# Why does a channelled ion need a minimum speed to excite an electron across a gap?

I am modelling slow lithium ions implanted along a channel of a crystalline gate dielectric. In my model the ion carries an electron in a localised level, and the nearest empty states lie an energy $D$ higher. The ion's kinetic energy is larger than $D$, so energy conservation seems to allow the excitation. Yet the "washboard" argument says that a channel of period $d$ shakes the level at harmonics of $v/d$, and that harmonic $m$ cannot excite the electron unless

$$v\ge \frac{Dd}{mh}.$$

How is this derived, and what does it rest on? Since $m$ can be as large as I like, in what sense is it a threshold? And may I put in the band gap for $D$?

---

## Answer

The inequality follows in two independent ways. The first prescribes the ion's motion and adds up the excitation amplitudes from successive cells. The second treats the ion as a quantum particle and uses conservation laws, without computing any amplitude.

### Model and conventions

The lattice is rigid and has period $d$ along the channel. The ion and its active electron form a composite of total mass $M$. Its centre of mass has coordinate $Z$ and moves with speed $v>0$ on a straight line parallel to the channel. Electronic energies are measured in the rest frame of the composite, and $h=2\pi\hbar$.

Advancing the ion by $d$ puts it in identical surroundings, so the electronic Hamiltonian has the form

$$H_e(Z)=H_0+U(Z),\qquad U(Z+d)=U(Z). \tag{1}$$

The electron starts in the localised state $|0\rangle$, and the empty states are $|f\rangle$:

$$H_0|0\rangle=0,\qquad H_0|f\rangle=\Delta_f|f\rangle,\qquad \Delta_f\ge D>0 .$$

The empty states form a continuum whose density $\rho(\Delta)$ vanishes for $\Delta<D$. The average of $\langle0|U|0\rangle$ over one period is counted in $H_0$, so $D$ is measured from the mean position of the level.

### Derivation 1: interference between successive cells

Prescribe $Z=vt$. The Hamiltonian is then periodic in time, with

$$T=\frac dv,\qquad \omega=\frac{2\pi v}{d},\qquad \hbar\omega=\frac{hv}{d}.$$

Let the channel do two things: shift the localised level by $u(t)$, and couple it to the empty states with matrix elements $w_f(t)$. Thus

$$U=u(t)\,|0\rangle\langle0|+\sum_f\Big[w_f(t)\,|f\rangle\langle0|+w_f^*(t)\,|0\rangle\langle f|\Big].$$

Both functions have period $T$, and $u$ has zero mean.

**Step 1: absorb the level shift in a phase.** Write the state as

$$|\psi\rangle=b(t)\,e^{-i\varphi(t)}|0\rangle+\sum_f c_f(t)\,e^{-i\Delta_ft/\hbar}|f\rangle,\qquad \varphi(t)=\frac1\hbar\int_0^t u(t')\,dt' .$$

Because $u$ has zero mean, $\varphi$ has period $T$, and so does $g_f(t)=w_f(t)\,e^{-i\varphi(t)}$. In the Schrödinger equation the term containing $u$ cancels against the derivative of the phase, leaving

$$i\hbar\,\dot c_f=g_f\,e^{i\Delta_ft/\hbar}\,b,\qquad i\hbar\,\dot b=\sum_f g_f^*\,e^{-i\Delta_ft/\hbar}\,c_f .$$

Start from $b=1$ and $c_f=0$. The $c_f$ are of first order in $w$, so the change in $b$ is of second order. To first order in $w$, with no expansion in $u$,

$$c_f(t)=-\frac i\hbar\int_0^t g_f(t')\,e^{i\Delta_ft'/\hbar}\,dt' . \tag{2}$$

**Step 2: add the cells.** Let the ion cross $N$ cells. In the cell numbered $n$, substitute $t'=nT+\tau$ with $0\le\tau<T$. The factor $g_f$ repeats, while the exponential gains a phase $n\theta$, where

$$\theta=\frac{\Delta_fT}{\hbar}=\frac{\Delta_f\,d}{\hbar v}.$$

The amplitude is therefore the single-cell amplitude times a geometric series:

$$c_f(NT)=c_f(T)\sum_{n=0}^{N-1}e^{in\theta}.$$

Its squared modulus is

$$|c_f(NT)|^2=|c_f(T)|^2F_N(\theta),\qquad F_N(\theta)=\frac{\sin^2(N\theta/2)}{\sin^2(\theta/2)}. \tag{3}$$

If $\theta$ is not a multiple of $2\pi$, then $F_N\le1/\sin^2(\theta/2)$ for every $N$, and the probability does not accumulate. If $\theta=2\pi m$ with integer $m$, all cells contribute in phase and $F_N=N^2$.

**Step 3: pass to a rate.** Write $F_N=\sum_{n,n'}e^{i(n-n')\theta}$ and integrate over one period of $\theta$. The $N$ terms with $n=n'$ give $2\pi$ each and the others give zero, so the area is $2\pi N$. By the bound above, this area collects at the multiples of $2\pi$ as $N$ grows. Under an integral with a continuous function (Fejér's theorem),

$$\frac{F_N}{N}\;\to\;2\pi\sum_m\delta(\theta-2\pi m)=\frac{2\pi\hbar}{T}\sum_m\delta(\Delta_f-m\hbar\omega).$$

At $\Delta_f=m\hbar\omega$, equation (2) makes the single-cell amplitude a Fourier coefficient:

$$c_f(T)=-\frac{iT}{\hbar}\,g_{f,m},\qquad g_{f,m}=\frac1T\int_0^T g_f(t)\,e^{im\omega t}\,dt .$$

Now sum (3) over the final states and divide by the elapsed time $NT$. The prefactors combine as $(1/T)(T^2/\hbar^2)(2\pi\hbar/T)=2\pi/\hbar$, and the excitation rate is

$$\Gamma=\sum_m\Gamma_m,\qquad \Gamma_m=\frac{2\pi}{\hbar}\,|g_m|^2\,\rho\!\left(\frac{mhv}{d}\right). \tag{4}$$

Here $|g_m|^2$ is the mean of $|g_{f,m}|^2$ over the states with $\Delta_f=mhv/d$.

**Step 4: use the gap.** The density $\rho$ vanishes below $D$. Terms with $m\le0$ therefore vanish, and a term with $m\ge1$ vanishes unless $mhv/d\ge D$:

$$\boxed{\,v\ge v_m=\frac{Dd}{mh}\,} \tag{5}$$

Each excitation by harmonic $m$ takes up the energy $m\hbar\omega$. The electronic stopping power $S$, defined as the energy passed to the electron per unit path, is

$$S=\frac1v\sum_{m\ge1}m\hbar\omega\,\Gamma_m=\frac hd\sum_{m\ge1}m\,\Gamma_m . \tag{6}$$

### Derivation 2: conservation of energy and crystal momentum

Drop the prescribed trajectory. Let $Z$ be a quantum coordinate with conjugate momentum $\hat P$, in an infinitely long channel. The Hamiltonian

$$H=\frac{\hat P^2}{2M}+H_0+U(Z)$$

does not depend on time. The operator $U$ may now have any matrix elements between the electronic states, provided that it obeys (1).

**Step 1: find the symmetry.** The translation operator $\mathcal T=e^{i\hat Pd/\hbar}$ commutes with $\hat P^2$ and with $H_0$. It also satisfies

$$\mathcal T\,U(Z)\,\mathcal T^{-1}=U(Z+d)=U(Z).$$

Hence $[\mathcal T,H]=0$, and the eigenvalue of $\mathcal T$ is conserved, whatever the strength of $U$.

**Step 2: find the allowed momentum transfers.** Take the initial state to be $e^{iPZ/\hbar}|0\rangle$ with $P=Mv$, and the final state to be $e^{iP'Z/\hbar}|f\rangle$. Their eigenvalues of $\mathcal T$ are $e^{iPd/\hbar}$ and $e^{iP'd/\hbar}$. These agree when $(P-P')d/\hbar$ is a multiple of $2\pi$, that is, when

$$P-P'=p_m=\frac{mh}{d},\qquad m\ \text{an integer}. \tag{7}$$

The lattice thus accepts momentum in multiples of $h/d$. Being rigid and fixed, it accepts no energy.

**Step 3: balance the energy.** Take the energies before and after the event to be the eigenvalues of $\hat P^2/2M+H_0$. Then

$$\frac{P^2}{2M}=\frac{(P-p_m)^2}{2M}+\Delta_f ,$$

which gives

$$\Delta_f=p_mv-\frac{p_m^2}{2M}=p_m\,\frac{v+v'}{2}. \tag{8}$$

Here $v'=v-p_m/M$ is the final velocity.

**Step 4: use the gap.** For $m\le0$, equation (8) gives $\Delta_f\le0$, which no empty state has. For $m\ge1$, impose $\Delta_f\ge D$ and divide by $p_m$:

$$\boxed{\,v\ge\frac{Dd}{mh}+\frac{mh}{2Md}\,} \tag{9}$$

The second term is the recoil correction. It is positive, so (9) implies (5), and the two conditions coincide as $M\to\infty$ at fixed $v$ and $m$. With $K_m=Mv_m^2/2$, the ratio of the second term to the first is

$$r_m=\frac{p_m^2}{2MD}=\frac{D}{4K_m}. \tag{10}$$

This explains why a kinetic energy above $D$ is not enough. To give up energy the ion must give up momentum, and on losing $mh/d$ it releases less than $mhv/d$, however large its kinetic energy is.

The integer $m$ has the same meaning in both derivations. A factor $e^{-2\pi imZ/d}$ in the coupling becomes $e^{-im\omega t}$ on the trajectory $Z=vt$, and it lowers the momentum of a plane wave by $mh/d$. Accordingly, (6) can be read as a force: the momentum lost per event, multiplied by the rate of events and summed over $m$.

### What each route assumes

**Both routes** use these premises:

- The lattice is rigid and periodic, so it neither supplies nor absorbs energy.
- The centre of mass stays on one line, so no energy is exchanged with transverse motion.
- There is one active electron, and no empty state lies less than $D$ above its level.
- $D$ is an energy difference in the ion's rest frame, and shifts of the levels caused by the coupling are either dropped or already included in it.

**The interference route** adds the following:

- The trajectory is classical and the speed is constant, so the reaction of the excitation on the ion is left out.
- The coupling $w$ is kept to first order, which requires $\Gamma NT\ll1$. The modulation $u$ may have any size, but $U$ does not couple the empty states to one another.
- The ion crosses many cells, $N\gg1$, with no loss of electronic phase, and the coupling and $\rho$ are continuous at the energies $m\hbar\omega$.

In return it gives the rates (4) and describes a finite path. The zeros of $F_N$ next to the peak at $2\pi m$ lie a distance $2\pi/N$ from it. A path of $N$ cells therefore defines the resonance, and with it the threshold, to a fractional width $1/(mN)$.

**The conservation route** adds different premises:

- The channel is infinite, so that $\mathcal T$ is a symmetry.
- The ion enters and leaves the event in states of definite momentum, with the energies used in step 3.

It needs neither a constant speed nor an expansion in $U$, so the selection rule (7) holds at every order in the coupling. It yields the recoil term, but no rate.

In both routes the inequality is necessary and not sufficient: there must also be an empty state at the energy delivered, with a nonzero amplitude to reach it. For a single discrete empty level at $\Delta_f=D$, the inequality becomes an equality, and harmonic $m$ gives a resonance at that speed.

### In what sense is it a threshold?

Equation (5) is a threshold for each harmonic separately. If $g_f(t)$ has no harmonics above some $m_{\max}$, the rate (4) vanishes for $v<v_1/m_{\max}$. Otherwise the thresholds $v_m=v_1/m$ accumulate at zero speed, and the loss at low speed is set by the weights of the high harmonics.

To find such weights, assume a sinusoidal washboard $u=A\cos\omega t$ with $A>0$, and a constant real coupling $w$. Assume also that $\rho$ jumps from zero to $\rho_0$ at the edge $D$. Then $\varphi=a\sin\omega t$ with $a=A/\hbar\omega$, and Bessel's integral gives

$$g_m=\frac{w}{2\pi}\int_0^{2\pi}e^{i(mx-a\sin x)}\,dx=w\,J_m(a).$$

A purely sinusoidal modulation of the level thus produces harmonics of every order. At $v=v_m$ we have $\hbar\omega=D/m$, so $a=mA/D$. By (4) and (6), the stopping power rises there by a step

$$\delta S_m=\frac{2\pi w^2\rho_0}{\hbar}\,\frac hd\;m\,J_m^2\!\left(\frac{mA}{D}\right). \tag{11}$$

The first positive zero of $J_m$ lies above $m$, so for $A<D$ none of these steps vanishes. The inequalities $|J_m(x)|\le(x/2)^m/m!$ for $x\ge0$ and $m!\ge(m/e)^m$ bound their size:

$$J_m^2\!\left(\frac{mA}{D}\right)\le\left(\frac{eA}{2D}\right)^{2m}=\exp\!\left[-\frac{2v_1}{v_m}\ln\frac{2D}{eA}\right].$$

For $A<2D/e$, the loss therefore sets in through a sequence of steps whose heights, apart from the factor $m$, are bounded by an exponential in $-1/v$.

At finite mass the sequence of thresholds has a floor. The two terms of (9) have the product $D/2M$, so their sum is at least $\sqrt{2D/M}$. This is the condition $Mv^2/2\ge D$ from the question.

### Numbers for a model dielectric

Take a lithium ion of mass 7.016 amu. For the model dielectric, assume a period $d$ = 0.3 nm, an excitation energy $D$ = 4 eV and a modulation amplitude $A$ = 1 eV. Equations (5), (10) and (11) give the following values, which belong to this model.

| $m$ | $v_m$ (km/s) | $K_m$ (keV) | Recoil shift $r_m$ (%) | $\delta S_m/\delta S_1$ |
|---|---|---|---|---|
| 1 | 290 | 3.06 | 0.0327 | 1 |
| 2 | 145 | 0.765 | 0.131 | 0.122 |
| 3 | 96.7 | 0.340 | 0.294 | 0.0140 |
| 4 | 72.5 | 0.191 | 0.523 | 0.00159 |

The fundamental opens at a kinetic energy 765 times the excitation energy. For these four harmonics the two routes give thresholds that differ by less than one per cent, and each step is less than a fifth of the preceding one.

The stopping power jumps each time a harmonic opens and falls between the thresholds, so below $v_1$ the loss is small but does not vanish. The curve is (6) with $g_m=wJ_m(A/\hbar\omega)$, in units of $\delta S_1$, for $d$ = 0.3 nm, $D$ = 4 eV, $A$ = 1 eV and a density held at $\rho_0$ above the edge. The points mark the tabulated steps, with $m$ = 1, 2, 3 and 4 from right to left.

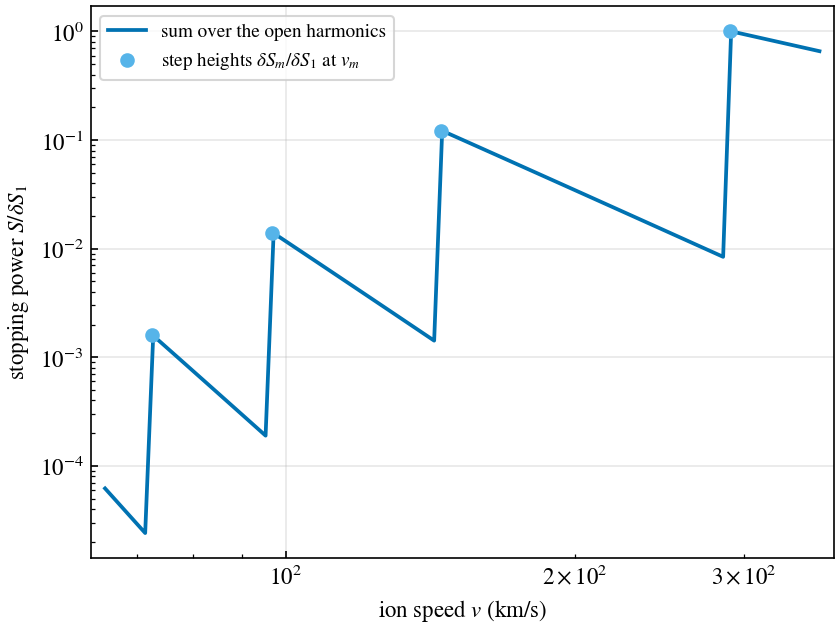

### May the band gap be used for $D$?

Consider a different process, in which the ion keeps its internal state and creates an electron–hole pair in the host. Assume a direct gap $E_g$ at the zone centre, parabolic bands with masses $m_c$ and $m_v$, and no interaction within the pair.

Let the pair have crystal momentum $\hbar q$ along the channel, with $|q|\le\pi/d$. Its energy in the crystal frame is lowest when the electron and hole share this momentum in proportion to their masses, so

$$E_{\rm pair}\ge E_g+\frac{\hbar^2q^2}{2\mu},\qquad \mu=m_c+m_v .$$

The symmetry is now the translation of the ion and the host electrons together, and (7) becomes $P-P'=p_m+\hbar q$. For $M\to\infty$ the energy balance reads $E_{\rm pair}=v(p_m+\hbar q)$, or

$$E_{\rm pair}-\hbar vq=\frac{mhv}{d}.$$

The left side is the excitation energy in the ion's frame. Its minimum lies at $\hbar q=\mu v$, provided that $\mu v\le h/2d$, and takes the place of $D$:

$$D(v)=E_g-\tfrac12\mu v^2 .$$

Solving $p_mv\ge D(v)$ for $v$ gives

$$v\ge\frac{2E_g}{p_m+\sqrt{p_m^2+2\mu E_g}}. \tag{12}$$

This lies below $E_gd/(mh)$ and tends to it when $2\mu E_g\ll p_m^2$, which is the condition for using the band gap in (5).

With the same period and the assumed values $E_g$ = 6 eV and $\mu$ = 2 electron masses, the ratio $2\mu E_g/p_1^2$ is 0.718. Equation (12) then puts the threshold of the fundamental at 377 km/s, a speed that satisfies $\mu v<h/2d$, whereas inserting the band gap in (5) would give 435 km/s.